**On "let $H=-\sum_A J_A s_A$".** Here $s_i=\pm1$, $s_A=\prod_{i\in A}s_i$, the system is finite, $J_A\ge0$, and $K_A=J_A/k_BT$. A field is a one-site set $A$.

**On "clearly $\langle s_A\rangle\ge0$".** Expand $e^{\sum_C K_Cs_C}$ in powers. Each term is a non-negative coefficient times a product of spins, and summing that product over $N$ spins gives $0$ or $2^N$.

**On "duplicate the spins".** Write the second copy as $s_i'=s_i\tau_i$ with $\tau_i=\pm1$. Then

$$\langle s_As_B\rangle-\langle s_A\rangle\langle s_B\rangle=\frac1{Z^2}\sum_\tau(1-\tau_B)\sum_s s_As_B\,e^{\sum_C K_C(1+\tau_C)s_C}.$$

At fixed $\tau$ the couplings $K_C(1+\tau_C)$ are non-negative, so the previous comment makes the inner sum non-negative. Since $1-\tau_B\ge0$, so is the whole. The left side equals $\partial\langle s_A\rangle/\partial K_B$.

**On "take four spins".** Put bonds $K>0$ on the square 1-2-3-4-1 and $L\ge0$ on diagonal 1-3. Summing over $s_2$ and $s_4$ gives $(2\cosh2K)^2$ if $s_1=s_3$ and $2^2$ otherwise. Hence

$$m=\langle s_1s_3\rangle=\tanh(L+\ln\cosh2K),\qquad g=\langle s_1s_2\rangle=\tfrac12(1+m)\tanh2K,$$

because $s_1s_2$ averages to $\tanh2K$ when $s_1=s_3$ and to zero otherwise. By symmetry $\langle s_2s_3\rangle=g$, so

$$\frac{\partial g}{\partial L}=\tfrac12(1-m^2)\tanh2K=g-gm>0,$$

which is the covariance of $s_1s_2$ and $s_1s_3$, as the general statement requires.

For an assumed $K=0.35$:

| Diagonal | $\langle s_1s_3\rangle$ | $\langle s_1s_2\rangle$ |
|---|---|---|
| $L=0$ | 0.223 | 0.370 |
| $L=K$ | 0.521 | 0.460 |

**On "the free-boundary limit exists".** Enlarging the volume switches on couplings that were zero, so $\langle s_A\rangle$ cannot fall. It is bounded by 1 and therefore converges. In the model with $L=0$, adding site 4 to the path 1-2-3 raises $\langle s_1s_3\rangle$ from $\tanh^2K=0.113$ to 0.223.

**On "hence $T_c$ rises".** Four spins have zero magnetisation as the field vanishes, so $T_c$ needs the infinite lattice. Add a field term $b\sum_i s_i$ to the exponent, take the volume to infinity, then $b\downarrow0$. The resulting magnetisation $M$ inherits monotonicity in every coupling. Let $T_c$ be the supremum of temperatures with $M>0$. Adding bonds cannot lower $M$ at any $T$, so it cannot lower $T_c$. Strict inequalities may become equalities in the limit, so a strict rise needs a further argument.

**On "compare the triangular lattice".** One parallel diagonal per square, with $L=K$, turns the square lattice into the triangular one. For $L=rK$, $r\ge0$, Houtappel's critical condition reads

$$\sinh^22K+2\sinh2K\,\sinh2rK=1.$$

The left side increases strictly with $K$ and with $r$, so $K_c$ falls and $T_c$ rises strictly:

- square, $r=0$: $k_BT_c/J=2/\ln(1+\sqrt2)=2.27$;
- triangular, $r=1$: $k_BT_c/J=4/\ln3=3.64$.

The table's $K$ lies between the two critical couplings: there the triangular lattice has $M>0$ and the square lattice $M=0$.

The critical temperature $k_BT_c/J$ from Houtappel's condition is plotted against $r$, with the square-lattice bonds fixed at $J$. It rises steadily from the square lattice at $r=0$ to the triangular one at $r=1$, and on the way crosses the horizontal line $k_BT/J=1/K$ that marks the table's $K=0.35$.

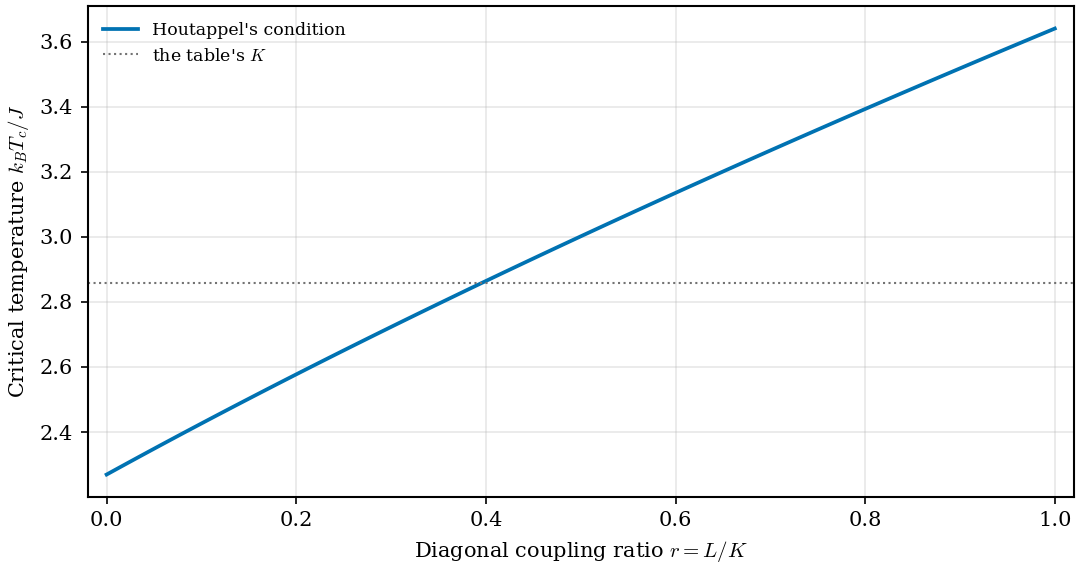

**On "and with both diagonals?"** With all bonds equal to $J$, this lattice contains the triangular one. Monotonicity therefore gives $k_BT_c/J\ge4/\ln3$ without solving it.